# Notes: how slowly must I cool a two-basin vacancy model?

## What I have

My system is a model hafnium-oxide memory layer with a fixed number of oxygen vacancies on a finite set of lattice sites. I sort its arrangements into two basins: A, where the vacancies form a chain, and B, where they form a compact cluster. I don't yet know which basin holds the lower minimum.

I search by simulated annealing with the logarithmic schedule

$$kT_k=\frac{c}{\ln(k+1)},\qquad k=1,2,3,\dots$$

Here $c$ is an energy, and $kT_k$ is the thermal energy at step $k$. One step is a sweep of proposed vacancy hops, after which I assign the arrangement to A or B.

For the test runs I set $c=c_0=$ 0.5 eV. At each of four values of $k$ I started 200000 independent trials in A and as many in B. Each trial made one step at $kT_k$, and I counted the trials that ended in the other basin. The counts are made up for this exercise and, being counts, are whole numbers.

| $k$ | escapes from A | escapes from B |
|---:|---:|---:|
| 9 | 5093 | 3121 |
| 29 | 1322 | 628 |
| 99 | 331 | 97 |
| 299 | 88 | 21 |

**Questions.** How deep is each basin? Which is lower? Does $c_0$ guarantee that the walk ends in the lower basin? If not, which $c$ should I choose, given the errors of the counts?

## The model

I take one pass between the basins, at energy $E_s$, and define the depths $d_A=E_s-E_A$ and $d_B=E_s-E_B$. The escape probabilities per step are taken as Arrhenius factors with constant prefactors $a$ and $b$:

$$p_k=a\,e^{-d_A/kT_k}=a\,(k+1)^{-d_A/c},\qquad r_k=b\,(k+1)^{-d_B/c}.$$

Here $p_k$ leads from A to B and $r_k$ from B to A. With $c=c_0$, $x=\ln(k+1)$ and $s_A=d_A/c_0$, the first law is a straight line:

$$\ln p=\alpha-s_Ax,\qquad \alpha=\ln a.$$

The slope gives the depth and the intercept gives the prefactor. The same holds for B.

## From counts to depths

Let $N_j$ be the escapes in row $j$ out of $M$ trials, and let $y_j=\ln(N_j/M)$. A binomial fraction has variance $p(1-p)/M$. To first order, the logarithm multiplies this by $(1/p)^2$, so

$$\operatorname{var}y_j=\frac{1-p_j}{Mp_j},\qquad w_j=\frac{1}{\operatorname{var}y_j}\approx\frac{N_j}{1-N_j/M}.$$

I put the observed fraction into the weight and then treat the weights as fixed. With $W=\sum w_j$, weighted means $\bar x,\bar y$ and $Q=\sum w_j(x_j-\bar x)^2$, weighted least squares gives

$$s=-\frac{1}{Q}\sum_j w_j(x_j-\bar x)\,y_j,\qquad \alpha=\bar y+s\bar x.$$

The errors follow from the same expressions. Since $s$ is linear in the independent $y_j$,

$$\operatorname{var}s=\frac{1}{Q^2}\sum_j w_j^2(x_j-\bar x)^2\frac{1}{w_j}=\frac1Q,\qquad \sigma_d=\frac{c_0}{\sqrt Q}.$$

The covariance of $\bar y$ and $s$ is proportional to $\sum w_j(x_j-\bar x)=0$. Hence

$$\operatorname{var}\alpha=\frac1W+\frac{\bar x^2}{Q},\qquad \operatorname{cov}(\alpha,s)=\frac{\bar x}{Q}.$$

The fits give:

| basin | slope $s$ | depth (eV) | prefactor | $\chi^2$ |
|---|---:|---:|---:|---:|
| A | 1.20 ± 0.017 | 0.601 ± 0.008 | 0.40 | 1.4 |
| B | 1.48 ± 0.028 | 0.739 ± 0.014 | 0.47 | 0.71 |

Here $\chi^2=\sum w_j(y_j-\alpha+sx_j)^2$. Each fit has four points and two parameters, which leaves two degrees of freedom. For normal errors the probability of a larger $\chi^2$ is then $e^{-\chi^2/2}$: 0.49 for A and 0.70 for B. I see no reason in these counts to reject the straight lines.

The plot below shows the observed escape fractions and the two fitted laws against $k+1$ on logarithmic axes, with $c$ held at 0.5 eV. The points lie close to their lines, and the line for escapes from B falls more steeply, which is the mark of the deeper basin.

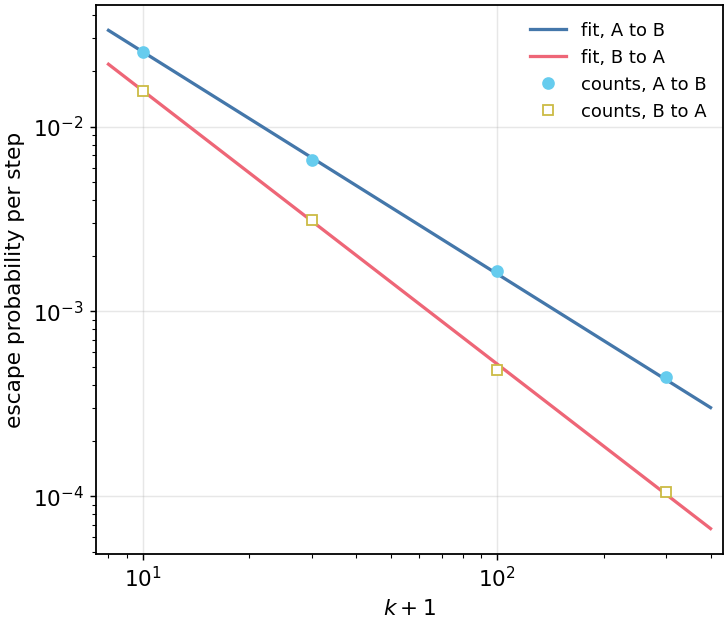

Two remarks on how particular errors travel:

- Row $j$ contributes the share $w_j(x_j-\bar x)^2/Q$ to the variance of the slope. For A the largest share, 0.36, comes from $k=$ 99, although the first row has far more escapes. The first row lies closest to $\bar x$, so its large weight is multiplied by the smallest $(x_j-\bar x)^2$.
- If my basin assignment missed the same fraction of escapes at every $k$, all $y_j$ would shift by one constant. At fixed weights the slope would stay put, because $\sum w_j(x_j-\bar x)=0$. The prefactor would absorb the whole error and the depth none of it.

## Which basin is lower

Both depths are measured from the same pass, so

$$E_A-E_B=d_B-d_A.$$

The two sets of trials are independent, and their variances add. I get 0.139 ± 0.016 eV, a difference of more than three standard errors. In this model B holds the global minimum and A is the trap.

## The cooling condition

Let $q_k$ be the probability of being in A after step $k$. Then

$$q_k=(1-p_k-r_k)\,q_{k-1}+r_k.$$

The fitted prefactors satisfy $a+b<1$, so $p_k+r_k<1$ at every step. I want to know when $q_k\to0$.

**If $\sum p_k$ diverges, the trap empties.** Since $d_B>d_A$, the ratio $r_k/p_k$ tends to zero. I pick any $\varepsilon>0$ and wait until $r_k\le\varepsilon p_k$. From then on

$$q_k-\varepsilon=(1-p_k-r_k)(q_{k-1}-\varepsilon)+r_k-\varepsilon(p_k+r_k)\le(1-p_k-r_k)(q_{k-1}-\varepsilon).$$

The product of the factors $1-p_k-r_k$ is at most $\exp(-\sum p_k)$, which goes to zero. So the upper limit of $q_k$ is at most $\varepsilon$, and $\varepsilon$ was arbitrary.

**If $\sum p_k$ converges, the trap keeps a share.** Dropping the returns from B gives $q_k\ge(1-p_k)q_{k-1}$. A walk that starts in A therefore obeys

$$q_n\ge\prod_{k=1}^{n}(1-p_k).$$

Every factor is positive and $\sum p_k$ is finite, so the infinite product is positive.

**When does the sum diverge?** Write $p_k=a(k+1)^{-u}$ with $u=d_A/c$. For $u>1$, comparison with an integral gives

$$\sum_{k\ge1}(k+1)^{-u}\le\int_1^\infty t^{-u}\,dt=\frac{1}{u-1}.$$

For $u=1$,

$$\sum_{k=1}^{n}\frac{1}{k+1}\ge\int_2^{n+2}\frac{dt}{t}=\ln\frac{n+2}{2},$$

which grows without bound. For $u<1$ each term is larger still. Therefore

$$q_k\to0\ \text{ from a start in A}\quad\Longleftrightarrow\quad c\ge d_A.$$

Equality is included. The depth $d_B$ of the global minimum does not enter the threshold.

For more than two basins I use Hajek's theorem. Its premises here are a finite set of arrangements, symmetric proposals that connect them all, and Metropolis acceptance with the schedule above. The probability of being in a global minimum then tends to one from every start if and only if $c\ge d^*$. Here $d^*$ is the largest depth among local minima that are not global, and the depth of a minimum is the smallest climb that leads from it to a strictly lower energy. A low pass into another basin of higher energy does not by itself set the depth. In my two-basin model $d^*=d_A$.

## The verdict on my test schedule

With $c=c_0$ the exponent of $p_k$ is $s_A$. The fit puts it 12 standard errors above 1, so the schedule with 0.5 eV cools too fast for the guarantee.

How much stays trapped? With $a<1$ and $s>1$ (dropping the index A), I expand the logarithm of the infinite product $\Pi$. All terms have the same sign, so I may exchange the sums:

$$G=\ln\Pi=\sum_{m=2}^{\infty}\ln(1-am^{-s})=-\sum_{j=1}^{\infty}\frac{a^j}{j}\,[\zeta(js)-1].$$

For the error I need two derivatives:

$$g_\alpha=\frac{\partial G}{\partial\alpha}=-\sum_{j=1}^{\infty}a^j[\zeta(js)-1],\qquad g_s=\frac{\partial G}{\partial s}=\sum_{m=2}^{\infty}\frac{am^{-s}\ln m}{1-am^{-s}}.$$

I evaluate $g_s$ as a central difference of the zeta series with step 0.001 in $s$. Inserting the variances and the covariance of the fit gives, to first order,

$$\sigma_G^2=\frac{(g_s+\bar x\,g_\alpha)^2}{Q}+\frac{g_\alpha^2}{W}.$$

The derivatives have opposite signs: a steeper slope traps more walks, while a larger prefactor frees more. The fit correlates slope and prefactor positively, so their errors partly cancel. Ignoring the covariance would give $\sigma_G=$ 0.19 instead of 0.087.

The result is $\Pi=$ 0.15 ± 0.01. Of the walks started in A, at least this fraction is expected to be in A at any later step, however long I run.

## Choosing the next schedule

The true $d_A$ may exceed my estimate, so I add three standard errors:

$$c=d_A+3\sigma_d.$$

This gives 0.626 eV. If the error of the estimate is normal, the probability that this $c$ still lies below the threshold is $\tfrac12\operatorname{erfc}(3/\sqrt2)=$ 0.0013.

The margin has a price. To reach a final thermal energy $kT_f$ I need

$$n=e^{c/kT_f}-1,\qquad \delta\ln(n+1)=\frac{\delta c}{kT_f}.$$

For $kT_f=$ 0.05 eV this is 2.7 × 10⁵ steps. Each standard error added to $c$ multiplies $n+1$ by 1.19.

Had I taken the deeper basin B for the trap, with the same three-error margin, I would have needed 6.1 × 10⁶ steps, longer by a factor of 22. That schedule also satisfies the condition, but the extra steps are not needed for it.

**Answer for the log:** A is the trap, with depth 0.601 ± 0.008 eV. B is lower. The test value of $c$ fails the condition, and the next run uses $c=$ 0.626 eV.